# Löwdin populations: bounds and relation to Mulliken charges

## 1. Premises and conventions

**P1. Basis.** The functions $\chi_1,\dots,\chi_K$ are real, normalised and linearly independent, and each is assigned to one atom. The overlap matrix $S_{\mu\nu}=\int\chi_\mu\chi_\nu\,d^3r$ is symmetric with unit diagonal. For a real column $c\neq0$, $c^TSc$ is the squared norm of $\sum_\mu c_\mu\chi_\mu$, which is positive by linear independence. Hence $S$ is positive definite.

**P2. State.** $\Psi$ is a real, normalised $N$-electron wave function. It is a linear combination of any number of Slater determinants whose spatial orbitals lie in the span of the $\chi_\mu$.

**P3. Matrix powers.** Write $S=U\,\mathrm{diag}(g_i)\,U^T$ with $U$ orthogonal and all $g_i>0$. For real $\eta$ define $S^\eta=U\,\mathrm{diag}(g_i^\eta)\,U^T$ with positive $g_i^\eta$. These matrices are symmetric and obey $S^\eta S^{\eta'}=S^{\eta+\eta'}$.

**P4. Charges.** Charges are in units of the elementary charge. $Z_A$ is the nuclear charge of atom $A$ less the number of its core electrons left out of $\Psi$. Given a population $n_\mu$ for each basis function, the charge of the atom is

$$Q_A=Z_A-\sum_{\mu\in A}n_\mu .$$

The spin-summed one-electron density matrix is

$$\gamma(\mathbf r,\mathbf r')=N\sum_{m=\uparrow,\downarrow}\int\Psi(\mathbf r m,\xi_2,\dots,\xi_N)\,\Psi(\mathbf r' m,\xi_2,\dots,\xi_N)\,d\xi_2\cdots d\xi_N ,$$

where $\xi_i$ collects the position and spin of electron $i$. By P2, $\gamma$ lies in the span of the basis in each argument and is symmetric under their exchange. Therefore

$$\gamma(\mathbf r,\mathbf r')=\sum_{\mu\nu}P_{\mu\nu}\,\chi_\mu(\mathbf r)\chi_\nu(\mathbf r') \tag{1}$$

with a unique real symmetric matrix $P$. Setting $\mathbf r'=\mathbf r$ and integrating gives

$$N=\sum_{\mu\nu}P_{\mu\nu}S_{\mu\nu}=\mathrm{Tr}(PS). \tag{2}$$

## 2. A one-parameter family of populations

For real $\lambda$ define

$$n_\mu(\lambda)=\left(S^\lambda PS^{1-\lambda}\right)_{\mu\mu}. \tag{3}$$

**Sum rule.** The trace is invariant under cyclic permutation, so by (2)

$$\sum_\mu n_\mu(\lambda)=\mathrm{Tr}\left(S^\lambda PS^{1-\lambda}\right)=\mathrm{Tr}\left(PS^{1-\lambda}S^\lambda\right)=N. \tag{4}$$

For every $\lambda$ the atomic charges thus add up to the total charge $\sum_AZ_A-N$.

**Symmetry.** Transposition leaves the diagonal unchanged and turns $S^\lambda PS^{1-\lambda}$ into $S^{1-\lambda}PS^\lambda$. Hence $n_\mu(\lambda)=n_\mu(1-\lambda)$.

**Mulliken populations** are the members $\lambda=0$ and $\lambda=1$:

$$n_\mu^{\mathrm M}=(PS)_{\mu\mu}=P_{\mu\mu}+\sum_{\nu\neq\mu}P_{\mu\nu}S_{\mu\nu}. \tag{5}$$

Each overlap term $2P_{\mu\nu}S_{\mu\nu}$ of (2) is divided equally between its two functions.

**Löwdin populations** are the member $\lambda=1/2$:

$$n_\mu^{\mathrm L}=D_{\mu\mu},\qquad D=S^{1/2}PS^{1/2}. \tag{6}$$

## 3. Bounds on the Löwdin populations

**Step 1: an orthonormal basis.** Define the Löwdin orbitals

$$\phi_\mu=\sum_\nu\chi_\nu\,(S^{-1/2})_{\nu\mu},$$

and assign $\phi_\mu$ to the atom of $\chi_\mu$. Their overlap matrix is $S^{-1/2}SS^{-1/2}=\mathbb 1$. The inverse relation is $\chi_\mu=\sum_\nu\phi_\nu(S^{1/2})_{\nu\mu}$. Inserting it in both factors of (1) gives

$$\gamma(\mathbf r,\mathbf r')=\sum_{\mu\nu}D_{\mu\nu}\,\phi_\mu(\mathbf r)\phi_\nu(\mathbf r').$$

So $D$ is the matrix of $\gamma$ in an orthonormal basis. Its eigenvalues $d_k$ are the natural occupation numbers.

**Step 2: quadratic forms are occupations.** Let $z$ be a real unit column. The orbital $\psi=\sum_\mu z_\mu\phi_\mu$ is normalised, and

$$z^TDz=\iint\psi(\mathbf r)\,\gamma(\mathbf r,\mathbf r')\,\psi(\mathbf r')\,d^3r\,d^3r' .$$

By the definition of $\gamma$, this is the expectation value of the projector $|\psi\rangle\langle\psi|$ summed over the electrons. Let $\hat f_m$ annihilate an electron in $\psi$ with spin $m$. In second quantisation the same quantity reads

$$z^TDz=\sum_m\langle\Psi|\hat f_m^\dagger\hat f_m|\Psi\rangle .$$

**Step 3: the Pauli principle.** Because $\psi$ is normalised, $\hat f_m^\dagger\hat f_m+\hat f_m\hat f_m^\dagger=1$. The expectation value of this identity is

$$\|\hat f_m\Psi\|^2+\|\hat f_m^\dagger\Psi\|^2=1 .$$

Both terms are non-negative, so the first lies in $[0,1]$. Adding the two spin directions gives

$$0\le z^TDz\le2\qquad\text{for every unit column } z. \tag{7}$$

Taking for $z$ the eigenvectors of $D$ shows that $0\le d_k\le2$.

**Step 4: the diagonal.** Take $z=e_\mu$, the column with 1 in place $\mu$ and zeros elsewhere. With (4),

$$\boxed{\,0\le n_\mu^{\mathrm L}\le2,\qquad\sum_\mu n_\mu^{\mathrm L}=N\,} \tag{8}$$

Two consequences follow.

- Expanding $e_\mu$ in the orthonormal eigenvectors $z_k$ of $D$ gives $n_\mu^{\mathrm L}=\sum_k(e_\mu^Tz_k)^2d_k$. The weights are non-negative and sum to 1, so $d_{\min}\le n_\mu^{\mathrm L}\le d_{\max}$.
- An atom with $K_A$ basis functions holds at most $2K_A$ electrons and at most $N$. Hence $Z_A-\min(2K_A,N)\le Q_A^{\mathrm L}\le Z_A$.

## 4. Range of the other members

Put $\tau=\lambda-\tfrac12$. From (6), $P=S^{-1/2}DS^{-1/2}$, and (3) becomes

$$n_\mu(\lambda)=\left(S^\tau DS^{-\tau}\right)_{\mu\mu}=u^TDv,\qquad u=S^\tau e_\mu,\quad v=S^{-\tau}e_\mu . \tag{9}$$

The two columns satisfy $u^Tv=1$. Call the product of their lengths $\kappa_\mu$:

$$\kappa_\mu=|u|\,|v|=\sqrt{(S^{2\tau})_{\mu\mu}\,(S^{-2\tau})_{\mu\mu}}\ \ge1. \tag{10}$$

The inequality is that of Cauchy and Schwarz.

To apply (7), write (9) as a difference of quadratic forms. The unit columns $\hat u=u/|u|$ and $\hat v=v/|v|$ have $\hat u^T\hat v=1/\kappa_\mu$, so $|\hat u\pm\hat v|^2=2(1\pm1/\kappa_\mu)$. Since $D$ is symmetric,

$$4\,\hat u^TD\hat v=(\hat u+\hat v)^TD(\hat u+\hat v)-(\hat u-\hat v)^TD(\hat u-\hat v).$$

Let $z_\pm$ be the unit columns along $\hat u\pm\hat v$. They are orthogonal, because $|\hat u|=|\hat v|$. Multiplying by $\kappa_\mu/4$ gives

$$n_\mu(\lambda)=\frac{\kappa_\mu+1}{2}\,z_+^TDz_+-\frac{\kappa_\mu-1}{2}\,z_-^TDz_- ,$$

where the second term is absent for $\kappa_\mu=1$. Each quadratic form lies in $[0,2]$, so

$$\boxed{\,1-\kappa_\mu\le n_\mu(\lambda)\le1+\kappa_\mu\,} \tag{11}$$

For Mulliken populations $\tau=-1/2$, and $S_{\mu\mu}=1$ gives $\kappa_\mu=\sqrt{(S^{-1})_{\mu\mu}}$. For Löwdin populations $\tau=0$ and $\kappa_\mu=1$, which recovers the bounds (8).

**The limits are reached.** Let $\kappa_\mu>1$. Two electrons paired in the orbital with column $z$ have $D=2zz^T$. The choice $z=z_+$ gives $n_\mu=1+\kappa_\mu>2$, and $z=z_-$ gives $n_\mu=1-\kappa_\mu<0$.

**Condition for $\kappa_\mu=1$.** Equality in (10) means that $u$ is parallel to $v$, that is, $e_\mu$ is an eigenvector of $S^{2\tau}$. For $\tau\neq0$ the map $g\mapsto g^{2\tau}$ is one-to-one, so $S^{2\tau}$ and $S$ have the same eigenvectors. But $e_\mu$ is an eigenvector of $S$ if and only if $S_{\mu\nu}=0$ for all $\nu\neq\mu$.

Therefore, if $\chi_\mu$ overlaps at least one other basis function, $\lambda=1/2$ is the only member that keeps $n_\mu$ in $[0,2]$ for all states allowed by P2.

## 5. Mulliken minus Löwdin for any basis size

Transform to the eigenvectors of $S$ with $\tilde D=U^TDU$. Equation (9) becomes

$$n_\mu(\lambda)=\sum_{ij}U_{\mu i}U_{\mu j}\,\tilde D_{ij}\left(\frac{g_i}{g_j}\right)^{\tau}.$$

The factor $U_{\mu i}U_{\mu j}\tilde D_{ij}$ is symmetric in $i$ and $j$. Averaging each term with its partner under $i\leftrightarrow j$ gives

$$n_\mu(\lambda)=\sum_{ij}U_{\mu i}U_{\mu j}\,\tilde D_{ij}\cosh\left(\tau\ln\frac{g_i}{g_j}\right). \tag{12}$$

At $\tau=0$ the hyperbolic cosine is 1, and at $\tau=-1/2$ it is $(g_i+g_j)/(2\sqrt{g_ig_j})$. Subtracting,

$$n_\mu^{\mathrm M}-n_\mu^{\mathrm L}=\sum_{ij}U_{\mu i}U_{\mu j}\,\tilde D_{ij}\,h_{ij},\qquad h_{ij}=\frac{(\sqrt{g_i}-\sqrt{g_j})^2}{2\sqrt{g_ig_j}} . \tag{13}$$

**Size of the difference.** Suppose all $g_i$ lie in $[1-\varepsilon,1+\varepsilon]$ with $\varepsilon<1$. Since $h_{ij}$ grows with $|\ln(g_i/g_j)|$, it cannot exceed its value for the two ends of this interval,

$$h_{\max}=(1-\varepsilon^2)^{-1/2}-1 .$$

As $h_{ii}=0$, $\tilde D$ may be replaced by $\tilde D-\mathbb 1$ in (13). The Cauchy–Schwarz inequality for the double sum then gives

$$|n_\mu^{\mathrm M}-n_\mu^{\mathrm L}|\le h_{\max}\Big[\sum_{ij}U_{\mu i}^2U_{\mu j}^2\Big]^{1/2}\Big[\sum_{ij}(\tilde D-\mathbb 1)_{ij}^2\Big]^{1/2}.$$

The first bracket is 1, since $U$ is orthogonal. The second is $\sum_k(d_k-1)^2$, which is at most $K$ because $0\le d_k\le2$. Thus

$$|n_\mu^{\mathrm M}-n_\mu^{\mathrm L}|\le\sqrt K\left[(1-\varepsilon^2)^{-1/2}-1\right]=\tfrac12\sqrt K\,\varepsilon^2+O(\varepsilon^4). \tag{14}$$

At fixed $K$ the two populations agree through first order in the overlap.

## 6. Two centres with one function each

**P5.** Take $K=2$, with a function $a$ on atom $A$ and a function $b$ on atom $B$. Their overlap is $s$, and $|s|<1$ by P1.

Introduce the matrices

$$\sigma_x=\begin{pmatrix}0&1\\1&0\end{pmatrix},\qquad\sigma_z=\begin{pmatrix}1&0\\0&-1\end{pmatrix},$$

which obey $\sigma_x^2=\mathbb 1$ and $\sigma_z\sigma_x=-\sigma_x\sigma_z$. Put $s=\tanh\theta$, so that $1/\cosh\theta=\sqrt{1-s^2}$. Then $S=\mathbb 1+s\sigma_x=e^{\theta\sigma_x}/\cosh\theta$, and its powers are

$$S^\eta=\frac{e^{\eta\theta\sigma_x}}{(\cosh\theta)^\eta}=\frac{\mathbb 1\cosh\eta\theta+\sigma_x\sinh\eta\theta}{(\cosh\theta)^\eta}. \tag{15}$$

Any real symmetric $P$ can be written as

$$P=p_0\mathbb 1+p_x\sigma_x+p_z\sigma_z,$$

with $p_0=\tfrac12(P_{AA}+P_{BB})$, $p_x=P_{AB}$ and $p_z=\tfrac12(P_{AA}-P_{BB})$.

The first two terms commute with $S$. For the third, anticommutation gives $\sigma_ze^{\eta\theta\sigma_x}=e^{-\eta\theta\sigma_x}\sigma_z$. Therefore

$$S^\lambda PS^{1-\lambda}=(p_0+sp_x)\,\mathbb 1+(p_x+sp_0)\,\sigma_x+\frac{p_z}{\cosh\theta}\,e^{(2\lambda-1)\theta\sigma_x}\sigma_z . \tag{16}$$

The matrices $\sigma_x$ and $\sigma_x\sigma_z$ have zero diagonal, and $\sigma_z$ has zero trace. The sum rule (4) thus fixes $p_0+sp_x=N/2$, and the diagonal of (16) is

$$n_{A,B}(\lambda)=\frac N2\pm p_z\,\frac{\cosh[(2\lambda-1)\theta]}{\cosh\theta},$$

with the upper sign for $A$.

Define the **charge transfer** $q$ as the number of electrons moved from $A$ to $B$, counted from equal sharing:

$$q(\lambda)=\frac N2-n_A(\lambda)=\frac{P_{BB}-P_{AA}}{2}\,\frac{\cosh[(2\lambda-1)\theta]}{\cosh\theta}. \tag{17}$$

Setting $\lambda=0$ and $\lambda=1/2$ gives

$$\boxed{\,q^{\mathrm M}=\tfrac12(P_{BB}-P_{AA}),\qquad q^{\mathrm L}=q^{\mathrm M}\sqrt{1-s^2}\,} \tag{18}$$

Equation (18) holds for every state allowed by P2 in the basis P5. Its consequences are:

- The two charge transfers have the same sign and vanish together. Their ratio is fixed by the overlap and is independent of the state.
- By (17), $q(\lambda)=q^{\mathrm L}\cosh[(2\lambda-1)\theta]$. No member of the family has a smaller magnitude than the Löwdin value.
- By P4, $Q_A=Z_A-N/2+q$. If $Z_A=Z_B=N/2$, then $Q_A=q=-Q_B$, and (18) relates the atomic charges themselves. For other core charges it relates the shifted charges $Q_A-(Z_A-N/2)$.
- Equations (10) and (15) give $\kappa=\cosh[(2\lambda-1)\theta]$ for both functions. For $N=2$, where $n_A=1-q$, the bounds (11) become

$$|q^{\mathrm L}|\le1,\qquad|q^{\mathrm M}|\le\frac1{\sqrt{1-s^2}} . \tag{19}$$

## 7. The two-electron bond

### Valence-bond function

**P6.** Take $N=2$, a spin singlet, and $Z_A=Z_B=1$, so that $q=Q_A$.

The spatial factor of a singlet is symmetric in the two electrons. In the basis P5 its general form is

$$\Phi(1,2)=\frac{x\,a(1)a(2)+w\,[a(1)b(2)+b(1)a(2)]+y\,b(1)b(2)}{\sqrt W}. \tag{20}$$

Here $w$ multiplies the covalent structure, $x$ the ionic structure $A^-B^+$, and $y$ the ionic structure $A^+B^-$. In matrix form,

$$\Phi=W^{-1/2}\sum_{\mu\nu}C_{\mu\nu}\chi_\mu(1)\chi_\nu(2),\qquad C=\begin{pmatrix}x&w\\w&y\end{pmatrix}.$$

In $\gamma(\mathbf r,\mathbf r')=2\int\Phi(\mathbf r,\mathbf r_2)\Phi(\mathbf r',\mathbf r_2)\,d^3r_2$ the integration puts one factor $S$ between two factors $C$. Comparison with (1) gives $P=2CSC/W$, with elements

$$\begin{aligned}P_{AA}&=2\,(x^2+2sxw+w^2)/W,\\P_{BB}&=2\,(y^2+2syw+w^2)/W,\\P_{AB}&=2\,[w(x+y)+s(w^2+xy)]/W.\end{aligned} \tag{21}$$

The condition $\mathrm{Tr}(PS)=2$ fixes the normalisation:

$$W=x^2+y^2+2(1+s^2)w^2+4sw(x+y)+2s^2xy. \tag{22}$$

Inserting (21) in (18) and factoring out $y-x$ gives

$$q^{\mathrm M}=\frac{(y-x)(x+y+2sw)}{W},\qquad q^{\mathrm L}=\sqrt{1-s^2}\,\frac{(y-x)(x+y+2sw)}{W}. \tag{23}$$

### Charges as differences of ionic weights

**Original orbitals.** The Chirgwin–Coulson weight of a structure is its coefficient in $\Phi$ times its overlap with $\Phi$. The structure $aa$ has overlap 1 with itself, $2s$ with $ab+ba$ and $s^2$ with $bb$; the same holds with $a$ and $b$ exchanged. The ionic weights are therefore

$$\omega_A=\frac{x\,(x+2sw+s^2y)}{W},\qquad\omega_B=\frac{y\,(y+2sw+s^2x)}{W}. \tag{24}$$

The terms $s^2xy$ cancel in the difference, and comparison with (23) gives $q^{\mathrm M}=\omega_B-\omega_A$.

**Löwdin orbitals.** Expanding $\Phi$ in $\phi_A$ and $\phi_B$ replaces $C$ by $C'=S^{1/2}CS^{1/2}$. Equation (16) at $\lambda=1/2$ applies to any real symmetric matrix, so

$$C'_{AA,BB}=\frac{x+y}{2}+sw\pm\frac{x-y}{2}\sqrt{1-s^2},\qquad C'_{AB}=w+\frac s2(x+y).$$

The products of Löwdin orbitals are orthonormal. The probabilities of finding both electrons in $\phi_A$, or both in $\phi_B$, are thus

$$\omega'_A=\frac{(C'_{AA})^2}{W},\qquad\omega'_B=\frac{(C'_{BB})^2}{W}. \tag{25}$$

Their difference is

$$\omega'_B-\omega'_A=\frac{(C'_{BB}-C'_{AA})(C'_{BB}+C'_{AA})}{W}=\sqrt{1-s^2}\,\frac{(y-x)(x+y+2sw)}{W}=q^{\mathrm L}.$$

The Löwdin charge is a difference of two probabilities, which again gives $|q^{\mathrm L}|\le1$.

### Special states

**Covalent structure.** For $x=y=0$, (23) and (17) give $q(\lambda)=0$ for every $\lambda$.

**One doubly occupied orbital.** Let $\psi=c_Aa+c_Bb$ with $c_A^2+c_B^2+2sc_Ac_B=1$. The product $\psi(1)\psi(2)$ has the form (20) with $x=c_A^2$, $w=c_Ac_B$, $y=c_B^2$ and $W=1$. The normalisation of $\psi$ makes $x+y+2sw=1$, so

$$q^{\mathrm M}=c_B^2-c_A^2,\qquad q^{\mathrm L}=(c_B^2-c_A^2)\sqrt{1-s^2}. \tag{26}$$

Here $P_{\mu\nu}=2c_\mu c_\nu$, and (5) gives $n_A^{\mathrm M}=2c_A(c_A+sc_B)$. For $s>0$ this population is negative when $-s<c_A/c_B<0$.

**Ionic structure $A^+B^-$.** With $c_A=0$ and $c_B=1$, (26) gives $q^{\mathrm M}=1$ and $q^{\mathrm L}=\sqrt{1-s^2}$. The Löwdin population left on $A$ comes from the component of $b$ along $\phi_A$. By (15),

$$n_A^{\mathrm L}=2\langle\phi_A|b\rangle^2=\frac{2\sinh^2(\theta/2)}{\cosh\theta}=1-\sqrt{1-s^2}.$$

**Doubly occupied Löwdin orbital.** For $\psi=\phi_B$, (15) with $\eta=-1/2$ gives

$$c_A=-\sqrt{\cosh\theta}\,\sinh\frac\theta2,\qquad c_B=\sqrt{\cosh\theta}\,\cosh\frac\theta2 .$$

Then $c_B^2-c_A^2=\cosh\theta$, so $q^{\mathrm L}=1$ and $q^{\mathrm M}=1/\sqrt{1-s^2}$. This state reaches both limits in (19).

## 8. Numerical illustration: a two-function model of LiH

Let $A$ be Li, with one valence hybrid $a$ directed along the bond. Let $B$ be H, with one 1s function $b$. The Li $1s^2$ pair is counted in the core, so $Z_A=Z_B=1$, $N=2$, and $q$ is the charge of Li.

The assumed parameters are the overlap $s=0.6$ and the coefficients $w=1$ for the covalent structure, $y=0.8$ for Li⁺H⁻ and $x=0.1$ for Li⁻H⁺. All results below belong to this model.

**Density matrix.** Equations (22) and (21) give $W=5.5876$ and

$$P=\begin{pmatrix} 0.4045 & 0.5541 \\ 0.5541 & 0.9306 \end{pmatrix}.$$

**Mulliken populations.** From (5), $n_{\mathrm{Li}}^{\mathrm M}=0.7369$ and $n_{\mathrm H}^{\mathrm M}=1.2631$. They sum to 2, and $q^{\mathrm M}=0.2631$.

**Löwdin populations.** With $\theta=0.6931$, (15) and (6) give

$$S^{1/2}=\begin{pmatrix} 0.9487 & 0.3162 \\ 0.3162 & 0.9487 \end{pmatrix},\qquad D=\begin{pmatrix} 0.7895 & 0.9546 \\ 0.9546 & 1.2105 \end{pmatrix}.$$

The diagonal elements of $D$ sum to 2. They lie between the natural occupations 0.0225 and 1.9775, which lie in $[0,2]$. The charge of Li is $q^{\mathrm L}=1-D_{AA}=0.2105$. The ratio $q^{\mathrm L}/q^{\mathrm M}=0.8000$ equals $\sqrt{1-s^2}$, as (18) requires.

**Ionic weights.** Equation (24) gives 0.2915 for Li⁺H⁻ and 0.0284 for Li⁻H⁺, with difference $q^{\mathrm M}$. Equation (25) gives 0.3166 and 0.1061, with difference $q^{\mathrm L}$.

**Comparison with the special states** at the same overlap:

| State | $n_{\mathrm{Li}}^{\mathrm M}$ | $n_{\mathrm{Li}}^{\mathrm L}$ | $q^{\mathrm M}$ | $q^{\mathrm L}$ |
|---|---|---|---|---|
| Covalent structure | 1 | 1 | 0 | 0 |
| Assumed mixture | 0.737 | 0.790 | 0.263 | 0.210 |
| Ionic structure Li⁺H⁻ | 0 | 0.200 | 1 | 0.800 |
| Both electrons in $\phi_{\mathrm H}$ | -0.250 | 0 | 1.250 | 1 |

In every row $q^{\mathrm L}=0.800\,q^{\mathrm M}$. In the last row the Mulliken populations of Li and H are -0.250 and 2.250, the limits $1\mp\kappa$ of (11), while the Löwdin populations are 0 and 2, the limits of (8).

Equation (17) joins the Mulliken and Löwdin columns of the table through $n_{\mathrm{Li}}(\lambda)=1-q^{\mathrm L}\cosh[(2\lambda-1)\theta]$, plotted here for the four states at $s=0.6$. The covalent structure stays at 1, and each of the other curves comes closest to equal sharing at the Löwdin point $\lambda=1/2$, falling symmetrically to the Mulliken value at $\lambda=0$ and $\lambda=1$. With both electrons in $\phi_{\mathrm H}$ the population touches zero at $\lambda=1/2$ and is negative for every other member of the family.

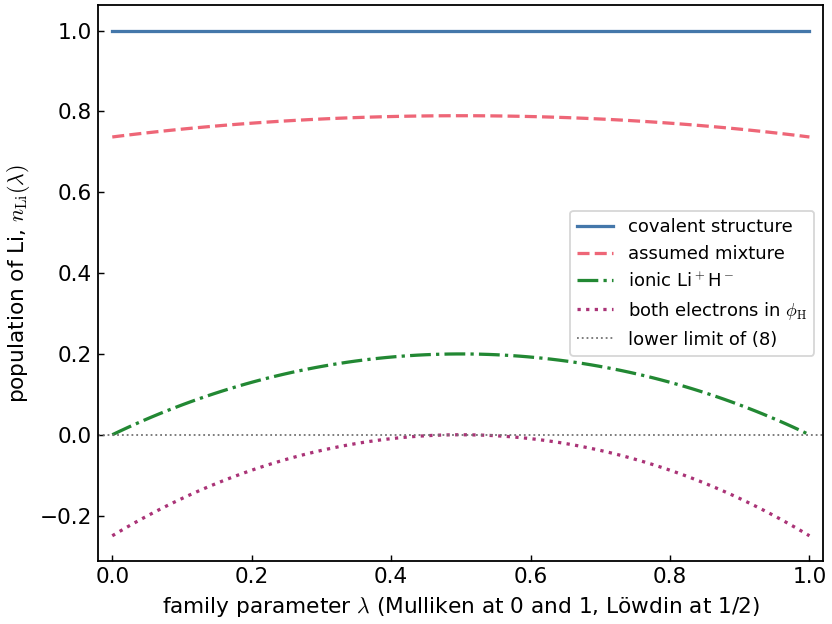

